# Adding a correct term made the energy worse

Mesh test for the RPA correlation energy of a uniform electron gas ($r_s=2$ bohr, two electrons per cubic cell of edge 4.062 bohr). The energy is a sum over momentum transfers $Q$ on an $M\times M\times M$ mesh, and the point $Q=0$ has to be left out because the summand diverges there. Its long-wavelength form is

$$F(q)\approx-\frac{A}{q}+\frac{\omega_p}{2},$$

with $A=0.1466$ and $\omega_p/2=0.3062$ in atomic units. The second term, half the plasmon energy, is finite and correct, so I put it back at $Q=0$ and expected a smaller error.

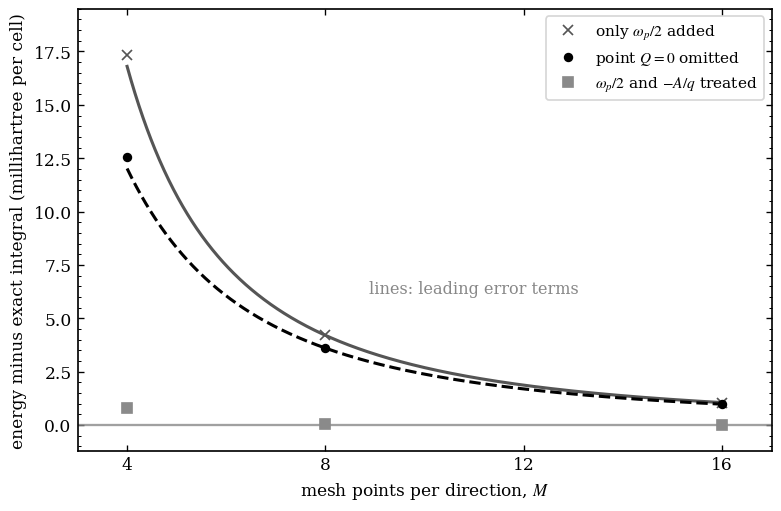

The crosses sit above the dots. I moved the energy away from the exact integral.

First, is it a bug? One mesh point has weight $1/M^3$, so at $M=4$ the term should raise the energy by $306.2/64=4.8$ millihartree. The gap between cross and dot at the left edge agrees. The term went in correctly.

So the culprit should be what I did not put back. The value of $-A/q$ at the origin is infinite, but its average over the small cell around the origin is not. Replace that cell by a sphere of equal volume:

- mesh spacing at $M=4$: $h=2\pi/(4\times4.062)=0.387$
- sphere radius: $R=0.620\,h=0.240$
- average of $A/q$ inside: $3A/(2R)=0.916$ hartree
- with weight $1/64$: 14.3 millihartree

That accounts for most of the height of the cross at $M=4$. The estimate ignores the sampling error in all the other cells, so I don't expect it to reach the marker.

The missing piece is therefore about $-14.3+4.8$: a large negative part and a smaller positive one. Leaving out both lets them partly cancel. Restoring only the positive part destroys the cancellation.

A second check: the average of $A/q$ grows as $M$ while the weight falls as $1/M^3$, so the singular error should go as $1/M^2$. Follow the crosses from $M=4$ to $M=8$: doubling $M$ should quarter their height, and it does.

This also changes how I read the right edge. The plasmon term dies as $1/M^3$, faster than the singular error, so crosses and dots merge there while both are still clearly above the grey line. Their agreement shows only that the plasmon term has become negligible. I would have taken it for convergence.

With both terms treated (squares), the coarsest mesh, 64 points, does about as well as the dots do with 4096. Compare the leftmost square with the rightmost dot.

Note to self: this tests the $Q$ mesh alone; the response at each $Q$ is that of the infinite gas. With electron states on a finite mesh too, shell effects will remain.